# Bias and spread of a rate computed from an uncertain barrier

## Statement

Let a rate constant be computed from the barrier $E=E_T-E_I$, the difference between a transition-state energy and an initial-state energy, as

$$k=\nu\,e^{-\beta E},\qquad \beta=\frac{1}{k_BT}. \tag{1}$$

Let the errors of $E_T$ and $E_I$ over an ensemble of density functionals be jointly Gaussian, with zero means, standard deviations $s_T$ and $s_I$, and correlation coefficient $c$. The barrier is then Gaussian about its mean $E_0$, with variance

$$v=s_T^2+s_I^2-2c\,s_Ts_I. \tag{2}$$

The rate constant is log-normal. Its median $k_0$ and the standard deviation $\sigma$ of its logarithm are

$$k_0=\nu\,e^{-\beta E_0},\qquad \sigma=\frac{\sqrt v}{k_BT}. \tag{3}$$

Its arithmetic mean $\langle k\rangle$ exceeds the median by the bias factor

$$B=\frac{\langle k\rangle}{k_0}=\exp\!\left[\frac{v}{2(k_BT)^2}\right]=e^{\sigma^2/2}. \tag{4}$$

**The typical rate is $k_0$, which equals the geometric mean over the functionals, and its spread is a factor $e^{\sigma}$ in either direction.** For the model of H₂ desorption from Si(001) at 800 K defined below with assumed parameters, taking the arithmetic mean as the typical rate overstates that rate by a factor of 16.2.

## Premises and conventions

1. **Kinetics.** Desorption is modelled as one irreversible first-order step. The hydrogen coverage, as a fraction of its initial value, is $\theta(t)=e^{-kt}$. The lifetime is $\tau=1/k$ and the half-life is $t_{1/2}=(\ln 2)/k$.
2. **Prefactor.** All functionals share one prefactor $\nu$. Neither $\nu$ nor the energies depend on temperature, and Eq. (1) is used for every real $E$.
3. **Errors.** Each functional measures $E_T$ and $E_I$ from its own energy of the bare surface plus a free H₂ molecule. The errors $\delta_T$ and $\delta_I$ are the deviations of these two energies from their ensemble means. They are jointly Gaussian, and $v>0$.
4. **Bias.** The word means the offset of the mean rate from the median rate. An additional error $b$ shared by all barriers multiplies each rate by $e^{-\beta b}$ and leaves $B$ and $\sigma$ unchanged.
5. **Typical rate.** This is the rate that half of the functionals exceed and half fall short of. Step 4 of the derivation shows that it is also the value with the largest share of the ensemble within a given factor of it.

Angle brackets denote the ensemble average. The standard normal density is $\varphi(z)=e^{-z^2/2}/\sqrt{2\pi}$, and $\Phi(z)$ is its integral from $-\infty$ to $z$.

The temperature is 800 K, so that $k_BT$ = 0.0689 eV. The remaining inputs are assumed, and the numerical results belong to this model rather than to the real surface.

| Assumed parameter | Value |
|---|---|
| Prefactor $\nu$ | 1.0 × 10¹³ s⁻¹ |
| Mean barrier $E_0$ | 2.3 eV |
| Transition-state error $s_T$ | 0.20 eV |
| Initial-state error $s_I$ | 0.15 eV |
| Correlation $c$ | 0.6 |

## A wrong attempt

**The argument in this section is wrong, and so is its answer.** It sets out to find the typical desorption rate and the typical half-life of the hydrogen layer.

**(W1)** The barrier is a difference of two correlated Gaussian energies. Its variance is $s_T^2+s_I^2-2c\,s_Ts_I$ = 0.0265 eV², and its standard deviation is 0.163 eV.

**(W2)** The arithmetic mean of the rate over the functionals is

$$\langle k\rangle=\int_{-\infty}^{\infty}\nu e^{-\beta E}\,\frac{e^{-(E-E_0)^2/2v}}{\sqrt{2\pi v}}\,dE=\nu\exp\!\left(-\beta E_0+\tfrac12\beta^2v\right),$$

which amounts to 0.527 s⁻¹.

**(W3)** Errors of either sign are equally likely, so they cancel in the average, and the arithmetic mean is the most typical rate: $k_{\rm typ}=\langle k\rangle$.

**(W4)** A typical functional therefore predicts a rate of 0.527 s⁻¹ and the loss of half the hydrogen after $t_w=(\ln 2)/\langle k\rangle$ = 1.32 s. **(Wrong.)**

## The symptom

**The typical rate and the typical lifetime contradict each other.** Each functional gives $k\tau=1$. The functionals that are faster than a typical one are those with shorter lifetimes, so the typical rate and the typical lifetime must also be reciprocals. The reasoning of (W3) applies with equal right to $\tau=\nu^{-1}e^{\beta E}$. Reversing the sign of $\beta$ in the integral of (W2) gives

$$\langle\tau\rangle=\nu^{-1}\exp\!\left(\beta E_0+\tfrac12\beta^2v\right),\qquad \langle k\rangle\langle\tau\rangle=e^{\beta^2v}. \tag{5}$$

The mean lifetime is 501 s, whereas $1/\langle k\rangle$ is 1.90 s. One ensemble and one line of reasoning have produced two typical lifetimes that differ by a factor of 264.

Two further checks show on which side the wrong answer lies.

**A count of the functionals.** By (W2), a functional gives $k>\langle k\rangle$ when its barrier is below $E_0-\beta v/2$. The share of the ensemble for which this holds is

$$P\big(k>\langle k\rangle\big)=\Phi\!\left(-\tfrac12\beta\sqrt v\right). \tag{6}$$

This is 11.9 %, where a typical value requires one half. The other 88.1 % of the functionals are slower than the rate that was meant to represent them.

**The Arrhenius slope.** By premise 2, each functional gives a straight line of $\ln k$ against $\beta$. The mean rate gives a parabola, with the apparent activation energy

$$E_{\rm app}=-\frac{\partial\ln\langle k\rangle}{\partial\beta}=E_0-\beta v. \tag{7}$$

At 800 K this is 1.92 eV, which lies 2.36 standard deviations below the mean barrier. The supposedly typical rate thus has the temperature dependence of a functional from the low-barrier tail.

## The faulty line

The fault is in **(W3)**. Lines (W1) and (W2) are correct, and (W4) inherits the error.

Errors of opposite sign cancel in the average of a quantity that is linear in them, such as $E$ or $\ln k$. The rate is convex in $E$. Two functionals with barriers $E_0-\delta$ and $E_0+\delta$ have the mean rate

$$\tfrac12k_0\left(e^{\beta\delta}+e^{-\beta\delta}\right)=k_0\cosh\beta\delta, \tag{8}$$

which exceeds $k_0$ for any $\delta\neq0$. For $\delta=\sqrt v$ the two rates are 10.6 and 0.0943 times $k_0$. Their product is $k_0^2$, but their arithmetic mean is 5.35 times $k_0$. A symmetric distribution of barriers consists of such pairs, and each pair raises the mean.

The mended line reads: errors of either sign are equally likely, so they cancel in the average of $\ln k$, and

$$k_{\rm typ}=\nu\exp\big\langle\ln(k/\nu)\big\rangle=\nu\,e^{-\beta E_0}=k_0. \tag{9}$$

## The mended derivation

### Step 1. Distribution of the barrier

Take two independent standard normal variables $z_1$ and $z_2$, and write

$$\delta_I=s_Iz_1,\qquad \delta_T=s_T\left(c\,z_1+\sqrt{1-c^2}\,z_2\right).$$

This pair has the variances $s_I^2$ and $s_T^2$ and the covariance $c\,s_Ts_I$. A jointly Gaussian pair with zero means is fixed by these three numbers, so it is the pair of premise 3. The error of the barrier is

$$E-E_0=\delta_T-\delta_I=(c\,s_T-s_I)\,z_1+s_T\sqrt{1-c^2}\,z_2.$$

A sum of independent Gaussian variables is Gaussian, and their variances add:

$$v=(c\,s_T-s_I)^2+s_T^2(1-c^2)=s_T^2+s_I^2-2c\,s_Ts_I.$$

This proves Eq. (2). The variance falls linearly with $c$, from $(s_T+s_I)^2$ at $c=-1$ to $(s_T-s_I)^2$ at $c=1$. Fully correlated errors therefore leave a residue unless their sizes are equal.

### Step 2. Median and spread

The variable $z=(E_0-E)/\sqrt v$ is standard normal, and positive $z$ means a low barrier. With the definitions (3), Eq. (1) becomes

$$k=k_0\,e^{\sigma z}. \tag{10}$$

Hence $\ln(k/k_0)$ is Gaussian with mean zero and standard deviation $\sigma$, and the geometric mean of $k$ is $k_0$. Since $k$ increases with $z$, the share of functionals with a rate of at most $x$ is

$$P(k\le x)=\Phi\!\left(\frac{\ln(x/k_0)}{\sigma}\right). \tag{11}$$

This equals one half at $x=k_0$, so $k_0$ is the median. Equations (3) and (9) are proved.

The interval from $k_0e^{-\sigma}$ to $k_0e^{\sigma}$ corresponds to $|z|\le1$ and holds 68.3 % of the ensemble. The lifetime $\tau=k_0^{-1}e^{-\sigma z}$ has the median $1/k_0$. The median thus passes all three checks: it is the reciprocal of the median lifetime, half of the functionals exceed it, and its activation energy is $E_0$ at any temperature.

### Step 3. Mean and higher moments

For real $n$, completing the square gives

$$e^{n\sigma z}\varphi(z)=e^{n^2\sigma^2/2}\,\varphi(z-n\sigma). \tag{12}$$

The shifted density integrates to one, so

$$\langle k^n\rangle=k_0^n\,e^{n^2\sigma^2/2}. \tag{13}$$

The case $n=1$ proves Eq. (4) and the integral in (W2). The case $n=-1$ gives Eq. (5), whose right side is $B^2$. Setting $x=Bk_0$ in Eq. (11) gives $P(k>\langle k\rangle)=\Phi(-\sigma/2)$, which is Eq. (6). The case $n=2$ gives the relative standard deviation of the rate,

$$\frac{\sqrt{\langle k^2\rangle-\langle k\rangle^2}}{\langle k\rangle}=\sqrt{e^{\sigma^2}-1}. \tag{14}$$

For $\sigma^2>\ln2$ this exceeds one. An interval written as the mean plus or minus one standard deviation then extends to negative rates, which Eq. (10) excludes. The multiplicative interval of Step 2 stays positive for any $\sigma$.

### Step 4. The value with the most functionals near it

Take a candidate rate $k_0e^{u}$ and a tolerance factor $e^{L}$ with $L>0$. By Eq. (11), the share of functionals within that factor of the candidate is

$$S(u)=\Phi\!\left(\frac{u+L}{\sigma}\right)-\Phi\!\left(\frac{u-L}{\sigma}\right). \tag{15}$$

Its derivative is

$$S'(u)=\frac1\sigma\left[\varphi\!\left(\frac{u+L}{\sigma}\right)-\varphi\!\left(\frac{u-L}{\sigma}\right)\right].$$

The density $\varphi$ decreases with the magnitude of its argument, so $S'$ is positive for $u<0$ and negative for $u>0$. For any tolerance, the share is largest at $u=0$, that is, at $k_0$.

The peak of a probability density, by contrast, depends on the variable chosen. The density per unit of $\ln k$ peaks at $k_0$. The density per unit of $k$ follows from Eq. (11):

$$f(x)=\frac{1}{\sigma x}\,\varphi\!\left(\frac{\ln(x/k_0)}{\sigma}\right),\qquad \frac{d\ln f}{dx}=-\frac1x\left[1+\frac{\ln(x/k_0)}{\sigma^2}\right].$$

It peaks at $k_0e^{-\sigma^2}$. Both peaks lie below $\langle k\rangle$, so reading "typical" as "most probable" on either axis does not rescue (W3).

### Step 5. The functionals that carry the mean

The contribution to $\langle k\rangle$ from the range $dz$ is $k_0e^{\sigma z}\varphi(z)\,dz$. By Eq. (12) it equals $\langle k\rangle\,\varphi(z-\sigma)\,dz$. The contributions are therefore centred on $z=\sigma$, where the barrier is

$$E_0-\sigma\sqrt v=E_0-\beta v.$$

Differentiating the average of Eq. (1) gives $E_{\rm app}=\langle Ek\rangle/\langle k\rangle$, so this rate-weighted barrier is the apparent activation energy of Eq. (7). Half of the mean rate comes from the functionals with $z>\sigma$, which make up the share $\Phi(-\sigma)$ of the ensemble.

The density per unit of $\ln k$ is plotted against the rate for the functionals, $\varphi(z)/\sigma$, and for their contributions to the mean, $\varphi(z-\sigma)/\sigma$, at 800 K, where $\sigma$ = 2.36. The functionals are centred on $k_0$ = 0.0324 s⁻¹, whereas the contributions are centred on $k_0e^{\sigma^2}$ = 8.56 s⁻¹, far out in the fast tail of the ensemble. The curves cross at $\langle k\rangle$, a factor of 16.2 above the median, and only 11.9 % of the functionals lie to the right of that line.

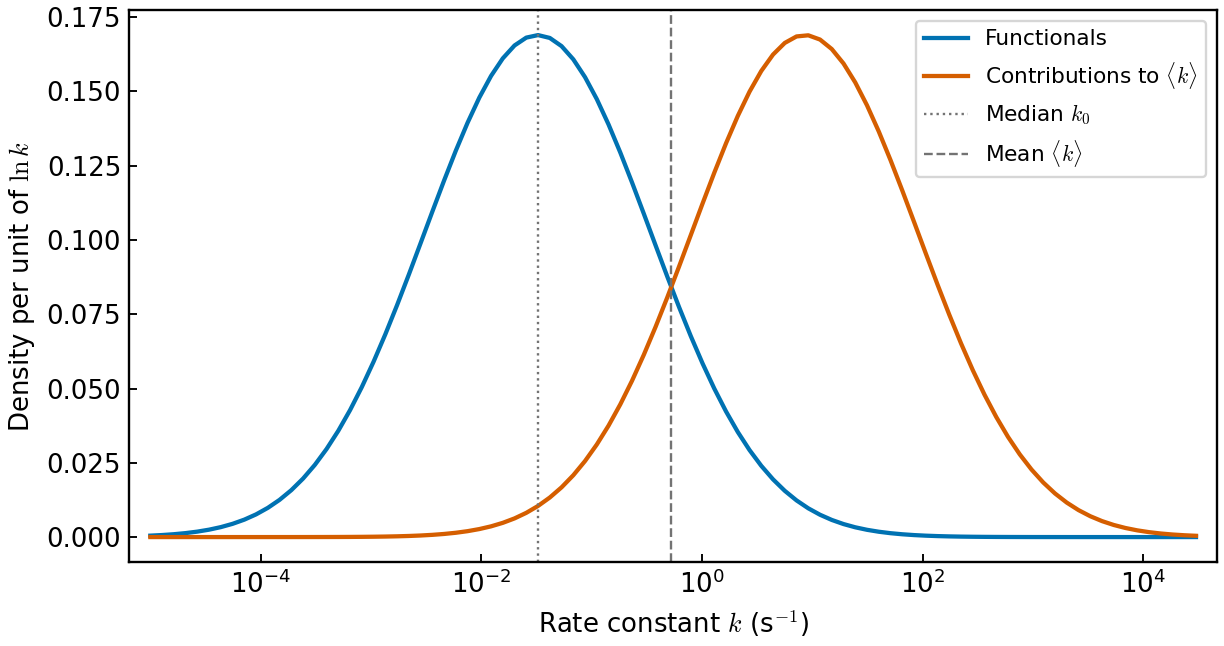

### Step 6. A finite set of functionals

Let $N$ functionals be independent draws from the ensemble, with barriers $E_j$ and rates $k_j$. Their arithmetic and geometric means are

$$k_A=\frac1N\sum_{j=1}^Nk_j,\qquad k_G=\nu\exp\!\left(-\frac{\beta}{N}\sum_{j=1}^NE_j\right). \tag{16}$$

The expectation of $k_A$ is $Bk_0$ for any $N$. By Eq. (14) and independence, its relative standard deviation is $\sqrt{(e^{\sigma^2}-1)/N}$. Adding functionals makes $k_A$ converge to $Bk_0$ and does not remove the error of (W3).

The averaged barrier in $k_G$ is Gaussian with mean $E_0$ and variance $v/N$. Steps 2 and 3 then apply with $\sigma$ replaced by $\sigma/\sqrt N$. The median of $k_G$ is $k_0$, its spread factor is $e^{\sigma/\sqrt N}$, and its expectation is $k_0e^{\sigma^2/2N}$. It converges to the typical rate as $N$ grows.

## Size of the error for H₂ on Si(001)

### Rate and half-life

At 800 K the model has $\sigma$ = 2.36, a spread factor $e^\sigma$ = 10.6 and a bias factor $B$ = 16.2.

| Quantity | Wrong: from $\langle k\rangle$ | Mended: from $k_0$ |
|---|---|---|
| Typical rate (s⁻¹) | 0.527 | 0.0324 |
| Typical half-life (s) | 1.32 | 21.4 |
| Activation energy from the slope (eV) | 1.92 | 2.30 |
| Functionals with a higher rate (%) | 11.9 | 50 |
| Functionals within a factor of 10 (%) | 40.3 | 67.0 |

**The wrong attempt makes the rate too high, and the half-life too short, by a factor of 16.2.** The mended answer is a rate of 0.0324 s⁻¹, with the central 68.3 % of the ensemble between 0.00306 and 0.344 s⁻¹.

The mean lies above this interval when $\sigma^2/2>\sigma$, that is, when $\sigma>2$, and the model meets that condition. The standard deviation of the rate is 16.2 times its mean, and half of the mean comes from the fastest 0.910 % of the functionals.

### Equivalent errors of barrier and temperature

Writing $\langle k\rangle=\nu e^{-\beta(E_0-\Delta E)}$ shows that the slip acts on the rate like a lowering of the barrier by

$$\Delta E=\frac{v}{2k_BT}. \tag{17}$$

Here $\Delta E$ = 0.192 eV, which is larger than the standard deviation of the barrier itself. The shift of the Arrhenius slope in Eq. (7) is $2\Delta E$, because $\Delta E$ is itself proportional to $\beta$.

For $\Delta E<E_0$, the median rate reaches the wrong value at the temperature $T^*=TE_0/(E_0-\Delta E)$. This is 873 K, so the slip is equivalent to a temperature error of 73 K.

### Hydrogen left on the surface

At a fixed time the coverage decreases with $k$, so the median coverage is $e^{-k_0t}$. At the time $t_w$, when (W4) claims that half of the hydrogen has gone, the median coverage is $2^{-1/B}$, or 95.8 % of its initial value.

The mean coverage does not follow the mean rate either. Its initial slope is $-\langle k\rangle$, but $e^{-kt}$ is convex in $k$, and Jensen's inequality gives $\langle e^{-kt}\rangle\ge e^{-\langle k\rangle t}$. At $t_w$,

$$\langle\theta\rangle=\int_{-\infty}^{\infty}\exp\!\left(-\frac{\ln2}{B}\,e^{\sigma z}\right)\varphi(z)\,dz,$$

which is 83.4 % rather than one half.

### Dependence on the correlation

With $s_T$, $s_I$ and $T$ held fixed, Eqs. (2) to (4) give the following values for four assumed correlations.

| $c$ | $\sqrt v$ (eV) | Spread $e^\sigma$ | Bias $B$ |
|---|---|---|---|
| 0 | 0.250 | 37.6 | 717 |
| 0.6 | 0.163 | 10.6 | 16.2 |
| 0.9 | 0.0922 | 3.81 | 2.45 |
| 1 | 0.0500 | 2.07 | 1.30 |

By Eq. (4), the slip costs less than a factor of two when $\sqrt v<k_BT\sqrt{2\ln2}$, which is 0.0812 eV. By Eq. (2), this requires

$$c>\frac{s_T^2+s_I^2-2\ln2\,(k_BT)^2}{2s_Ts_I},$$

a threshold of 0.932 for the assumed errors.

### A set of five barriers

The following made-up barriers are placed symmetrically about $E_0$, and their rates follow from Eq. (1).

| Barrier (eV) | Rate (s⁻¹) |
|---|---|
| 2.08 | 0.788 |
| 2.22 | 0.103 |
| 2.30 | 0.0324 |
| 2.38 | 0.0102 |
| 2.52 | 0.00133 |

Their arithmetic mean is $k_A$ = 0.187 s⁻¹. It exceeds four of the five rates, and the lowest barrier supplies 84.3 % of it. Their geometric mean is $k_G$ = 0.0324 s⁻¹, which coincides with the middle rate.

The ratio $k_A/k_G$ of this set is 5.77, against the ensemble value $B$ = 16.2. By Step 6, the arithmetic mean of five independent draws scatters about $Bk_0$ with a standard deviation of 7.25 times that value. The geometric mean of five such draws has the typical rate $k_0$ as its median, with a spread factor of 2.87.